\section*{How much tensile stress can closing grain-boundary gaps produce?}

\subsection*{Question}

I am estimating the growth stress of an evaporated Cr film with square columnar grains of width 10~nm. Neighbouring columns start out separated by narrow gaps. They then stretch sideways until the gaps zip shut, which leaves the film in tension. Closing a gap replaces two free surfaces, each of energy $\gamma_s$ per unit area, by one grain boundary of energy $\gamma_b$ per unit area. With biaxial modulus $M$, I have these limits in my notes:
\begin{equation*}
\sigma_{\max}=\sqrt{\frac{2M(2\gamma_s-\gamma_b)}{d}},\qquad
g_{\max}=\sqrt{\frac{2d(2\gamma_s-\gamma_b)}{M}} .
\end{equation*}
Where do the factors of 2 come from? Is $\sigma_{\max}$ the stress I should expect, or a ceiling? I would trust it more if two different arguments led to it.

\subsection*{Answer}

It is a ceiling. The stress itself is set by the gap $g$ that was closed, through $\sigma=Mg/d$. The surface energies decide which gaps can close at all. Below, the ceiling follows first from a comparison of free energies and then from a balance of forces around a moving zip front.

\subsubsection*{Setup and conventions}

Each grain is a column of unstrained width $d$ and height $h$, with $z$ pointing up from its base at $z=0$. The columns stand on a square lattice of pitch $d+g$, so each gap has width $g$. They are stress-free while the gaps are open, and $g$ exceeds the range of the attraction between facing surfaces. The lattice stays fixed during closure, and all grains deform alike.

The material is linear elastic, isotropic and uniform, with Lam\'e constants $\lambda$ and $\mu$, both positive here. Tension is positive. Surface and boundary energies are counted per unit unstrained area and do not depend on strain. I write
\begin{equation}
\Gamma=2\gamma_s-\gamma_b>0
\end{equation}
for the free energy released per unit area of boundary formed. The biaxial modulus is
\begin{equation}
M=\frac{2\mu(3\lambda+2\mu)}{\lambda+2\mu}=\frac{E}{1-\nu},
\label{eq:M}
\end{equation}
where $E$ is Young's modulus and $\nu$ is Poisson's ratio.

\subsubsection*{Route 1: compare the free energies before and after}

\textbf{The surface term.} A column has four side faces of area $dh$. Before closure they carry the free energy $4dh\gamma_s$. After closure each face is half of a boundary shared with a neighbour, so one column owns a boundary area $2dh$. The surface contribution therefore falls by
\begin{equation}
4dh\gamma_s-2dh\gamma_b=2dh\,\Gamma
\end{equation}
per column. The top and base contribute equally before and after, by the convention on surface energies.

\textbf{The elastic term.} Let $u_i$ be the displacement and $e_{ij}$ the strain. For a gap to vanish, the right face of one column and the left face of the next must approach by $g$. Since all columns deform alike, the two opposite faces of a single column satisfy
\begin{equation}
u_x(d/2,y,z)-u_x(-d/2,y,z)=g .
\end{equation}
The left side is the integral of $e_{xx}=\partial_xu_x$ across the column. Hence the volume average of $e_{xx}$ is $g/d$, whatever the detailed strain field. The same holds for $e_{yy}$. With $s=e_{xx}+e_{yy}$,
\begin{equation}
\langle s\rangle=\frac{2g}{d}.
\label{eq:mean}
\end{equation}

The elastic energy density is
\begin{equation}
W=\frac{\lambda}{2}(s+e_{zz})^2+\mu(e_{xx}^2+e_{yy}^2+e_{zz}^2)
+2\mu(e_{xy}^2+e_{xz}^2+e_{yz}^2).
\end{equation}
Use $e_{xx}^2+e_{yy}^2=\tfrac12s^2+\tfrac12(e_{xx}-e_{yy})^2$ and complete the square in $e_{zz}$:
\begin{align}
W={}&\frac{M}{4}s^2+\frac{\mu}{2}(e_{xx}-e_{yy})^2
+\frac{\lambda+2\mu}{2}\left(e_{zz}+\frac{\lambda s}{\lambda+2\mu}\right)^2
\nonumber\\
&+2\mu(e_{xy}^2+e_{xz}^2+e_{yz}^2).
\label{eq:squares}
\end{align}
Every term is nonnegative, so $W\ge Ms^2/4$. The mean of a square is at least the square of the mean. With Eq.~\eqref{eq:mean}, the elastic energy $U$ of one column obeys
\begin{equation}
U\ge d^2h\,\frac{M}{4}\langle s\rangle^2
\ge d^2h\,\frac{M}{4}\left(\frac{2g}{d}\right)^2=Mg^2h .
\label{eq:U}
\end{equation}
Equality holds for uniform strain $e_{xx}=e_{yy}=g/d$, with no shear and with $e_{zz}=-2\lambda g/[d(\lambda+2\mu)]$. Inserting this $e_{zz}$ in Hooke's law gives $\sigma_{zz}=0$, so the optimum is a column in uniform equibiaxial tension, free to contract along its height.

\textbf{The balance.} Closure takes place at constant temperature and no external agent does work on the film. The total free energy cannot rise, so
\begin{equation}
U\le2dh\,\Gamma .
\end{equation}
Together with Eq.~\eqref{eq:U} this gives $Mg^2h\le2dh\Gamma$. The height cancels:
\begin{equation}
g\le g_{\max}=\sqrt{\frac{2d\Gamma}{M}} .
\label{eq:gap}
\end{equation}

\textbf{From gap to stress.} The volume-averaged stress can be found without assuming uniform strain. In mechanical equilibrium without body forces, $\partial_j\sigma_{zj}=0$, with summation over repeated indices. Therefore $\sigma_{zz}=\partial_j(z\sigma_{zj})$, and the divergence theorem gives
\begin{equation}
\int\sigma_{zz}\,dV=\oint z\,t_z\,dS,
\end{equation}
where $t_i=\sigma_{ij}n_j$ is the traction on a surface with outward normal $n_j$. The top is traction-free. The base has $z=0$. Opposite side faces carry opposite tractions at equal heights, because each column is pulled by a neighbour in the same state as itself. All contributions vanish or cancel, so $\langle\sigma_{zz}\rangle=0$.

Averaging Hooke's law for $\sigma_{zz}$ then gives $\langle e_{zz}\rangle=-2\lambda g/[d(\lambda+2\mu)]$. Inserting this in the law for $\sigma_{xx}$ yields
\begin{equation}
\langle\sigma_{xx}\rangle=
\lambda\left(\frac{2g}{d}+\langle e_{zz}\rangle\right)+2\mu\frac{g}{d}
=M\frac{g}{d},
\label{eq:stress}
\end{equation}
and $\langle\sigma_{yy}\rangle$ is the same. Calling this mean stress $\sigma$ and using Eq.~\eqref{eq:gap},
\begin{equation}
\boxed{\;\sigma=\frac{Mg}{d}\le
\sqrt{\frac{2M(2\gamma_s-\gamma_b)}{d}}\;}
\label{eq:final}
\end{equation}

The factor 2 under the root is now traceable. A square column owns boundary area $2dh$, and its biaxial energy density is $M(g/d)^2$, without a factor $1/2$, because both in-plane directions are loaded.

\subsubsection*{Route 2: balance the forces at a rising zip front}

This route compares no initial and final energies. It follows a partly zipped column and asks which gap permits the front to rise under the attraction of the faces.

\textbf{The partly zipped state.} Take a tall column. Far below the front the gaps are shut and the column is in uniform equibiaxial strain $g/d$ with $\sigma_{zz}=0$. Far above, the gaps are open and the column is unstrained. In between, the local opening $\delta$ grows with height from $0$ to $g$. The column has mirror symmetry about its two vertical midplanes, and neighbouring columns are mirror images across the middle of each gap. The side faces therefore carry normal traction but no shear traction.

The front rises slowly and without change of shape, so inertia is left out and each configuration is in mechanical equilibrium.

\textbf{A conserved flux.} Because the material is uniform, $W$ varies with height through the strain alone. The symmetry of the stress tensor gives
\begin{equation}
\partial_zW=\sigma_{ij}\,\partial_ze_{ij}
=\sigma_{ij}\,\partial_j\partial_zu_i .
\end{equation}
Since $\partial_j\sigma_{ij}=0$, the right side equals $\partial_j(\sigma_{ij}\partial_zu_i)$. Integrating over the part of the column between two distant horizontal cuts, one on each side of the front, gives
\begin{equation}
\oint\left(Wn_z-t_i\,\partial_zu_i\right)dS=0 .
\label{eq:flux}
\end{equation}
The integral runs over the lower cut, the upper cut and the four side faces.

\textbf{The two cuts.} On the upper cut $W$ and the traction both vanish. On the lower cut $n_z=-1$, the traction vanishes because $\sigma_{zz}$ and the shear stresses are zero, and $W=M(g/d)^2$. The lower cut contributes
\begin{equation}
-d^2M\left(\frac{g}{d}\right)^2=-Mg^2 .
\end{equation}

\textbf{The side faces.} Here $n_z=0$. Let $p$ be the net outward pull per unit area that a neighbour exerts. On the face $x=d/2$ the traction is $t_x=p$. Both sides of the gap move equally, so
\begin{equation}
u_x=\frac{g-\delta}{2},\qquad
\partial_zu_x=-\frac12\,\partial_z\delta .
\end{equation}
This face contributes
\begin{equation}
-\int dy\int dz\;p\,\partial_zu_x
=\frac12\int dy\int dz\;p\,\partial_z\delta
=\frac d2\left\langle\int_0^g p\,d\delta\right\rangle,
\end{equation}
where the brackets average over the width of the face. The front line may be curved, since every vertical line on the face runs from $\delta=0$ to $\delta=g$. The shut part carries tension but has $\partial_z\delta=0$, so it adds nothing.

On the opposite face both $t_x$ and $u_x$ change sign, and their product is unchanged. The two faces normal to $y$ contribute equally by the symmetry of the square. Equation~\eqref{eq:flux} becomes
\begin{equation}
Mg^2=2d\left\langle\int_0^g p\,d\delta\right\rangle .
\label{eq:force}
\end{equation}

\textbf{The closing force.} Split the pull into a reversible attraction $T(\delta)$ and a drag $R\ge0$ that opposes closure: $p=T-R$. The attraction has died out at $\delta=g$. Its integral is the reversible work needed to separate unit area of boundary into two free surfaces,
\begin{equation}
\int_0^gT(\delta)\,d\delta=2\gamma_s-\gamma_b=\Gamma .
\end{equation}
With $D=\langle\int_0^gR\,d\delta\rangle\ge0$, Eq.~\eqref{eq:force} reads
\begin{equation}
\boxed{\;Mg^2=2d(\Gamma-D)\le2d\Gamma\;}
\label{eq:drag}
\end{equation}
This is the gap limit of Eq.~\eqref{eq:gap}. The uniform tension below the front is $\sigma=Mg/d$, so the stress limit of Eq.~\eqref{eq:final} follows as well.

At $g=g_{\max}$ the front is balanced with $D=0$. A wider gap would require $D<0$, that is, a drag that helps closure, which contradicts its definition. For a narrower gap, Eq.~\eqref{eq:drag} gives the drag work that accompanies slow, steady zipping:
\begin{equation}
D=\Gamma-\frac{Mg^2}{2d}.
\label{eq:D}
\end{equation}
Multiplied by the boundary area $2dh$ per column, $D$ equals $2dh\Gamma-Mg^2h$. That is the free energy left over in Route~1 when the strain is uniform, so the two accounts agree below the ceiling too.

\subsubsection*{What each route assumes}

Both routes use the setup above: identical square columns on a fixed lattice, linear isotropic elasticity up to the closing strain, strain-independent surface energies, and gaps wider than the range of attraction. Both also exclude plastic flow and the addition of atoms during closure. Beyond that, they differ.

\textbf{Route 1} assumes that
\begin{itemize}
\item the side faces close over their full height;
\item temperature is constant and no external work is done on the film;
\item the substrate is rigid, and the base of each column can slip along it with unchanged interface energy;
\item the final state is in mechanical equilibrium with a traction-free top, which is used to convert the gap into a mean stress.
\end{itemize}
It needs no particular path from open to shut, no force law and no minimum height. The final strain may be nonuniform, and friction may act at the base. Reaching the ceiling requires uniform strain and a reversible path.

\textbf{Route 2} assumes that
\begin{itemize}
\item the column is tall enough for uniform states to exist on both sides of the front;
\item the front rises steadily and slowly, with the stated mirror symmetry;
\item the attraction depends on the local opening, and its integral is $\Gamma$;
\item the shut boundary carries the tension $Mg/d$ without reopening.
\end{itemize}
It needs no comparison of total free energies. In return it supplies the force condition at the front and the drag work in Eq.~\eqref{eq:D}.

\subsubsection*{Numbers for a film with your grain width}

For a model metal film with $d=10$~nm, I assume $M=300$~GPa, $\gamma_s=2$~J/m$^2$ and $\gamma_b=0.6$~J/m$^2$. The results belong to this model; they are not material values for chromium.

The energy released is $\Gamma=3.40$~J/m$^2$. The limits are
\begin{equation}
g_{\max}=0.476\ \text{nm},\qquad
\sigma_{\max}=14.3\ \text{GPa},
\end{equation}
and the strain at the limit is $g_{\max}/d=0.0476$. Linear elasticity up to this strain is part of the model.

Now suppose the gaps were $g=0.3$~nm wide, with an attraction of shorter range than that. This gap lies below $g_{\max}$, so closure is allowed. The resulting stress is
\begin{equation}
\sigma=\frac{Mg}{d}=9\ \text{GPa}.
\end{equation}
Uniform closure stores the fraction $(g/g_{\max})^2=0.397$ of the released surface energy as elastic energy. The remainder is $D=2.05$~J/m$^2$ of boundary.

The grain width enters in two ways. At fixed $M$ and $\Gamma$, making the grains four times wider doubles the largest closable gap and halves the stress ceiling. At a fixed gap that can close in both films, the same change divides the stress by four, because $\sigma=Mg/d$. To estimate the stress in your film you therefore need the gap width as well as the energies; the energies alone give the ceiling.

Grain width $d$ runs along the horizontal axis of the figure, with $M=300$~GPa, $\Gamma=3.40$~J/m$^2$ and the gap $g=0.3$~nm held fixed. The stress $Mg/d$ falls faster than the ceiling and meets it at $d=3.97$~nm. For narrower grains $Mg/d$ lies above the ceiling, so this gap cannot close there; for wider grains the stress stays below the ceiling.

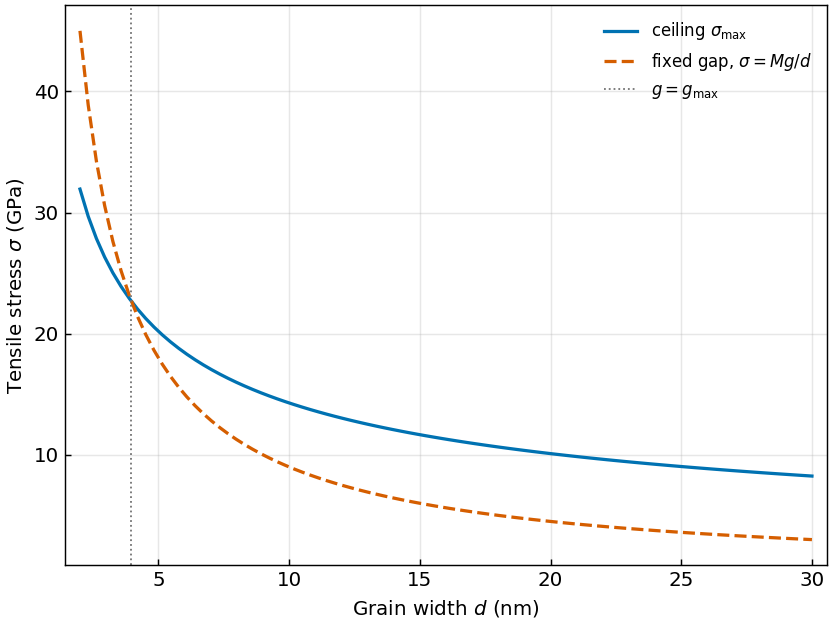

